# Equivalent diameter of randomly oriented elliptical defects

An array of long parallel metal lines is exposed to elongated fragments of etch polymer. A fragment that spans the space between two lines can short them. Yield calculations often start from round defects, so the question is which circle stands in for an ellipse of full axes $a$ and $b$. For a size density that falls as the inverse cube, a fixed shape and random orientation, the circle that gives the same average critical area has diameter

$$d_{\rm eq}=\sqrt{\frac{a^2+b^2}{2}} .$$

The circle of equal area has diameter $\sqrt{ab}$. Its use multiplies the true expected number of faults by

$$\eta=\frac{2ab}{a^2+b^2}\le 1 .$$

Both statements are derived below from the geometry of one fragment over one space.

## Premises and conventions

**Layout.** The lines are straight, parallel and treated as infinitely long. Each has width $w$, neighbouring lines are separated by a space $s$, and the pitch is $p=w+s$. The $y$ axis is perpendicular to the lines. The array is treated as periodic in $y$, so its outer edges are left out.

**Fault.** A fragment shields the metal below it from the etch, and metal of the fragment's outline remains. A fault occurs if this outline touches at least two neighbouring lines. A fragment that joins more than two lines still counts as one fault.

**Shape.** Each outline is an ellipse with full axes $a\ge b$, that is, lengths from end to end. The aspect ratio $r=a/b$ is the same for all fragments.

**Size.** The size variable $x$ is the equal-area diameter. Equating $\pi x^2/4$ to the area $\pi ab/4$ of the ellipse gives $x=\sqrt{ab}$, and therefore

$$a=x\sqrt r,\qquad b=\frac{x}{\sqrt r}.$$

Among fragments with $x\ge x_0$, the size has the probability density

$$f(x)=\frac{2x_0^2}{x^3},\qquad x\ge x_0 .$$

The factor $2x_0^2$ normalises it, since $\int_{x_0}^{\infty}x^{-3}\,dx=1/(2x_0^2)$.

**Lower end of the size range.** The longest axis at $x_0$ does not exceed the space:

$$x_0\sqrt r\le s .$$

Fragments with $x<x_0$ are then shorter than $s$ in every direction and cause no faults. Leaving them out of the count loses nothing.

**Position and orientation.** The centre of a fragment is uniformly distributed over the array. The angle $\varphi$ between its long axis and the $y$ axis is uniformly distributed over a full turn. Position, orientation and size are independent.

## Step 1: the projected width of an ellipse

Place the centre of the ellipse at the origin. The unit vector along the long axis has $y$ component $\cos\varphi$. The unit vector along the short axis can be chosen with $y$ component $\sin\varphi$. A point on the outline, labelled by a parameter $t$, then has

$$y(t)=\frac a2\cos\varphi\cos t+\frac b2\sin\varphi\sin t .$$

This is the scalar product of the vector $\left(\frac a2\cos\varphi,\frac b2\sin\varphi\right)$ with the unit vector $(\cos t,\sin t)$. By the Cauchy–Schwarz inequality its largest value is the length of the first vector, reached when the two are parallel. Its smallest value is the negative of that length. The extent of the ellipse along $y$, called the projected width $u$, is the difference:

$$u=\sqrt{a^2\cos^2\varphi+b^2\sin^2\varphi}.$$

At $\varphi=0$ the long axis points across the lines and $u=a$. At $\varphi=\pi/2$ it lies along the lines and $u=b$.

Inserting the axes in terms of $x$ separates size from orientation:

$$u=x\,g(\varphi),\qquad g(\varphi)=\sqrt{r\cos^2\varphi+\frac{\sin^2\varphi}{r}} .$$

The factor $g$ contains the shape and the angle but no length. This separation is what the premise of a fixed shape provides.

## Step 2: from projected width to critical fraction

Let a space occupy $0\le y\le s$, and let the centre of a fragment lie at $y_0$. The fragment covers the interval from $y_0-u/2$ to $y_0+u/2$ in projection. It reaches both lines that bound the space if and only if

$$y_0-\frac u2\le 0\quad\text{and}\quad y_0+\frac u2\ge s .$$

The condition is necessary because the fragment must have points at or beyond both edges. It is sufficient because an ellipse is connected: an outline with points on both sides of the space crosses both edges, and the lines extend without end along those edges.

The two inequalities combine to

$$s-\frac u2\le y_0\le\frac u2 .$$

For $u<s$ no position satisfies them. For $u\ge s$ the allowed positions form an interval of length $u-s$, centred on the middle of the space.

Each space of the array contributes such an interval, and the centres of the intervals are one pitch apart. The intervals do not overlap as long as $u-s\le p$. At $u=s+p$ they meet and fill the whole axis, and for larger $u$ every position causes a fault. The fraction of centre positions that cause a fault is therefore

$$\kappa(u)=\begin{cases}0, & u<s,\\[2pt] \dfrac{u-s}{p}, & s\le u\le s+p,\\[6pt] 1, & u>s+p.\end{cases}$$

The critical area for a projected width $u$ is $\kappa(u)$ times the area of the array. The shape of the fragment enters through $u$ alone. Two fragments with different outlines but equal projected widths have equal critical areas.

## Step 3: the average over size at a fixed angle

For a given angle, the probability that a fragment with $x\ge x_0$ causes a fault is

$$K(\varphi)=\int_{x_0}^{\infty}\kappa\big(x\,g(\varphi)\big)\,\frac{2x_0^2}{x^3}\,dx .$$

Substitute $u=gx$. Then $dx=du/g$ and $x^{-3}=g^3u^{-3}$, so that

$$K(\varphi)=2x_0^2\,g^2(\varphi)\int_{g x_0}^{\infty}\frac{\kappa(u)}{u^3}\,du .$$

Three powers of $g$ come from the density and one is lost to the differential, which leaves the square.

The lower limit still depends on the angle. Because $r\ge1$, the largest value of $g$ is $\sqrt r$, and the premise on $x_0$ gives $gx_0\le x_0\sqrt r\le s$. The integrand vanishes for $u<s$, so the lower limit can be replaced by $s$ at every angle. What remains is a constant of the layout:

$$J=\int_s^{\infty}\frac{\kappa(u)}{u^3}\,du
=\frac1p\int_s^{s+p}\frac{u-s}{u^3}\,du+\int_{s+p}^{\infty}\frac{du}{u^3}.$$

The first integral has the antiderivative $-1/u+s/(2u^2)$. Evaluated between its limits it gives

$$\int_s^{s+p}\frac{u-s}{u^3}\,du=\frac1{2s}-\frac1{s+p}+\frac{s}{2(s+p)^2}.$$

On the common denominator $2s(s+p)^2$ the numerator is

$$(s+p)^2-2s(s+p)+s^2=\big[(s+p)-s\big]^2=p^2 .$$

The second integral equals $1/[2(s+p)^2]$. The sum is

$$J=\frac{p}{2s(s+p)^2}+\frac{1}{2(s+p)^2}=\frac{p+s}{2s(s+p)^2}=\frac{1}{2s(s+p)} .$$

The fault probability at a fixed angle follows as

$$K(\varphi)=\frac{x_0^2}{s(s+p)}\,g^2(\varphi).$$

## Step 4: the average over orientation

With $\cos^2\varphi=(1+\cos2\varphi)/2$ and $\sin^2\varphi=(1-\cos2\varphi)/2$, the square of the shape factor becomes

$$g^2(\varphi)=\frac12\left(r+\frac1r\right)+\frac12\left(r-\frac1r\right)\cos2\varphi .$$

The cosine averages to zero over a full turn. Hence

$$\langle g^2\rangle=\frac12\left(r+\frac1r\right),\qquad
\bar K=\frac{x_0^2}{s(s+p)}\cdot\frac12\left(r+\frac1r\right).$$

The average critical area of an array of area $A$ is $A\bar K$. Multiplying $\langle g^2\rangle$ by $x^2=ab$ gives the mean square projected width at size $x$:

$$\langle u^2\rangle=\frac{ab}{2}\left(\frac ab+\frac ba\right)=\frac{a^2+b^2}{2}.$$

## Step 5: the circle with the same average critical area

Replace each ellipse of size $x$ by a circle of diameter $cx$, with one constant $c$ for all sizes. The projected width of a circle is its diameter at every angle, so $g$ is replaced by $c$. If $cx_0\le s$, Step 3 applies unchanged and gives

$$K_{\rm circle}(c)=\frac{x_0^2}{s(s+p)}\,c^2 .$$

Equality with $\bar K$ requires

$$c^2=\frac12\left(r+\frac1r\right).$$

This choice meets the condition $cx_0\le s$. Since $1/r\le r$, it has $c\le\sqrt r$, and $x_0\sqrt r\le s$ is a premise. The equivalent diameter is

$$d_{\rm eq}=cx=\sqrt{\frac{ab}{2}\left(\frac ab+\frac ba\right)}=\sqrt{\frac{a^2+b^2}{2}} .$$

It is the root mean square of the projected width. The line width, the space and the pitch have cancelled.

## Step 6: the error of the equal-area circle

The equal-area circle has $c=1$. It meets the condition on the lower limit because $x_0\le x_0\sqrt r\le s$. The ratio of its fault probability to the true one is

$$\eta=\frac{K_{\rm circle}(1)}{\bar K}=\frac{2}{r+1/r}=\frac{2ab}{a^2+b^2}.$$

From $(a-b)^2\ge0$ it follows that $2ab\le a^2+b^2$. Thus $\eta\le1$, with equality for $a=b$. The equal-area circle underestimates the faults of every elongated shape under these premises.

The direction of the factor matters in use:

- To correct an expected fault count computed with equal-area circles, divide it by $\eta$.
- To correct a fragment density inferred from counted shorts with equal-area circles, multiply it by $\eta$. The inferred density was too high, because the assumed fault probability per fragment was too low.

## What each premise contributes

### The exponent sets the kind of mean

Let the size density be $f_n(x)=(n-1)x_0^{\,n-1}/x^n$ for $x\ge x_0$, with $n>1$. The substitution of Step 3 now yields

$$K_n(\varphi)=(n-1)\,x_0^{\,n-1}\,g^{\,n-1}(\varphi)\int_s^\infty\frac{\kappa(u)}{u^n}\,du .$$

The integral converges because $\kappa\le1$ and $n>1$. The equivalent circle has

$$c_n=\langle g^{\,n-1}\rangle^{1/(n-1)} .$$

For $n=3$ this is the root mean square found above. Power means of a quantity that is not constant increase with their order. For $r>1$, a density steeper than the inverse cube therefore gives a larger equivalent diameter, and a flatter one gives a smaller diameter.

### The equivalence holds for the size average

At a single size the ellipse and its equivalent circle need not have equal critical areas. Take a size for which

$$d_{\rm eq}<s<a .$$

The circle is too small to bridge the space, so its critical area is zero. The ellipse has $u$ close to $a$, and thus larger than $s$, for angles near $\varphi=0$. Its critical area averaged over angle is positive. Since the averages over all sizes agree, there must be other sizes at which the circle has the larger critical area. The diameter $d_{\rm eq}$ belongs in a calculation that integrates over the inverse-cube density, and does not decide whether one inspected fragment is harmful.

### Unequal lines and spaces

Step 3 needs two properties of $\kappa$: it depends on the fragment through $u$ alone, and it vanishes when $u$ is below the smallest space. Parallel lines with several widths and spaces have both properties. For them $J$ takes another value, but this value multiplies ellipse and circle alike. The expressions for $d_{\rm eq}$ and $\eta$ remain, provided that $x_0\sqrt r$ does not exceed the smallest space.

### Aligned fragments and perpendicular arrays

Step 4 uses the uniform distribution of angles solely to remove $\langle\cos2\varphi\rangle$. If the fragments share one direction, this term stays. The average $\langle g^2\rangle$ then ranges from $r$, with long axes across the lines, to $1/r$, with long axes along them.

Now let half of the area carry lines in one direction and the other half carry the same pattern turned by a right angle. A fragment at angle $\varphi$ in the first half has the angle $\varphi+\pi/2$ in the second, up to sign. The mean of the two squared factors is

$$\frac{g^2(\varphi)+g^2(\varphi+\pi/2)}{2}=\frac12\left(r+\frac1r\right)$$

for every $\varphi$. In such a layout the total critical area follows $d_{\rm eq}$ even if all fragments are aligned.

## From critical area to yield

Let $D_0$ be the mean number of fragments with $x\ge x_0$ per unit area, and let their number on the array follow a Poisson distribution with mean $m=D_0A$. Each fragment causes a fault independently with probability $\bar K$. The probability that none does is

$$Y=\sum_{j=0}^{\infty}e^{-m}\frac{m^j}{j!}(1-\bar K)^j=e^{-m}e^{m(1-\bar K)}=e^{-m\bar K}.$$

The expected number of faults is $\lambda=D_0A\bar K$, and the yield with respect to these shorts is $Y=e^{-\lambda}$. If the equal-area circle is used, $\lambda$ is replaced by $\eta\lambda$, and the predicted yield becomes $Y^{\eta}$. For $r>1$ and $\lambda>0$ this prediction is too high.

## Numerical illustration: fragments over a metal line array

Etch-polymer fragments of aspect ratio 5 fall on an array with spaces of 100 nm. The remaining parameters are assumed and define a model system:

- line width $w$ = 100 nm, so that the pitch is 200 nm;
- lower end of the size range $x_0$ = 40 nm, as an equal-area diameter;
- fragment density $D_0$ = 0.5 per cm², counting fragments with $x\ge x_0$;
- array area $A$ = 1 cm².

First check the premise on the size range. The longest axis at $x_0$ is $x_0\sqrt r$ = 89.4 nm, which is below the space. The formulas apply.

The mean square shape factor is $\langle g^2\rangle$ = 2.60. The equivalent diameter is therefore 1.61 times the equal-area diameter. The two descriptions compare as follows.

| Quantity | Equal-area circles | Randomly oriented ellipses |
|---|---:|---:|
| Diameter used, divided by $x$ | 1 | 1.61 |
| Fault probability per fragment | 0.0533 | 0.139 |
| Average critical area (cm²) | 0.0533 | 0.139 |
| Expected faults $\lambda$ | 0.0267 | 0.0693 |
| Yield $e^{-\lambda}$ | 0.974 | 0.933 |

The equal-area calculation finds a fraction $\eta$ = 0.385 of the expected faults. This fraction follows from the aspect ratio alone, whereas the absolute entries below the first row depend on the assumed parameters. Conversely, if the density were inferred from the expected fault count with equal-area circles, the result would be 1.30 per cm² instead of the 0.5 per cm² put into the model.

A single fragment shows why the equivalence belongs to the size average. At an assumed equal-area diameter of 50 nm its axes are 112 nm and 22.4 nm, and its equivalent diameter is 80.6 nm. The equivalent circle cannot bridge the space, but the ellipse can when its long axis points across the lines.

The equal-area diameter $x$ is varied in the plot of the fraction of centre positions that cause a fault, with the aspect ratio 5, spaces of 100 nm and lines of 100 nm held fixed. The ellipse, averaged over orientation, begins to cause faults at a smaller size than its equivalent circle, while at large sizes the equivalent circle has the larger fraction. The equal-area circle begins to cause faults only when $x$ exceeds the space.

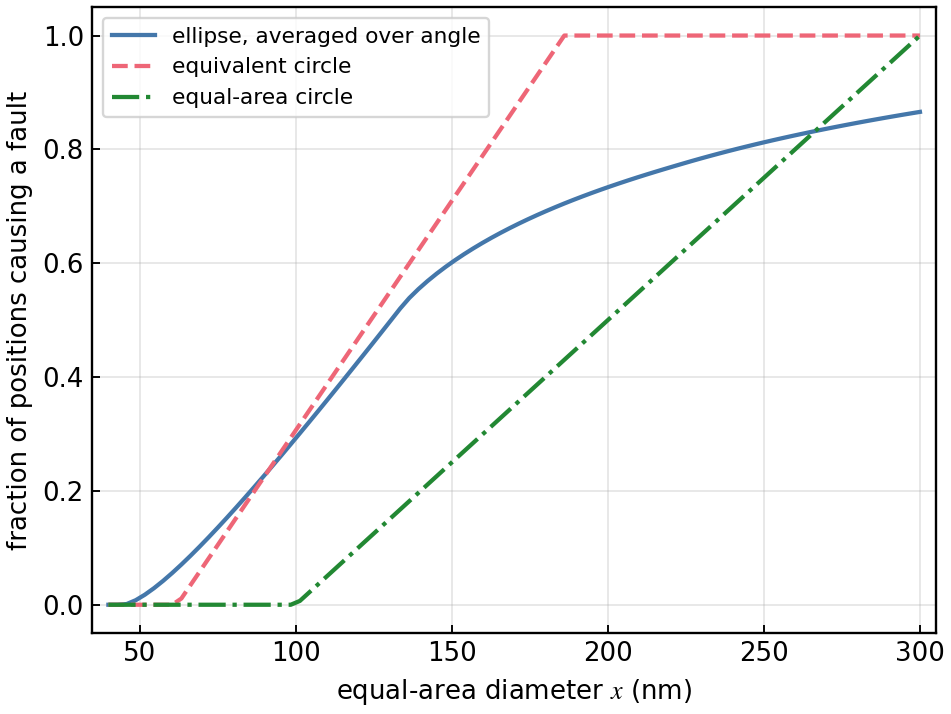

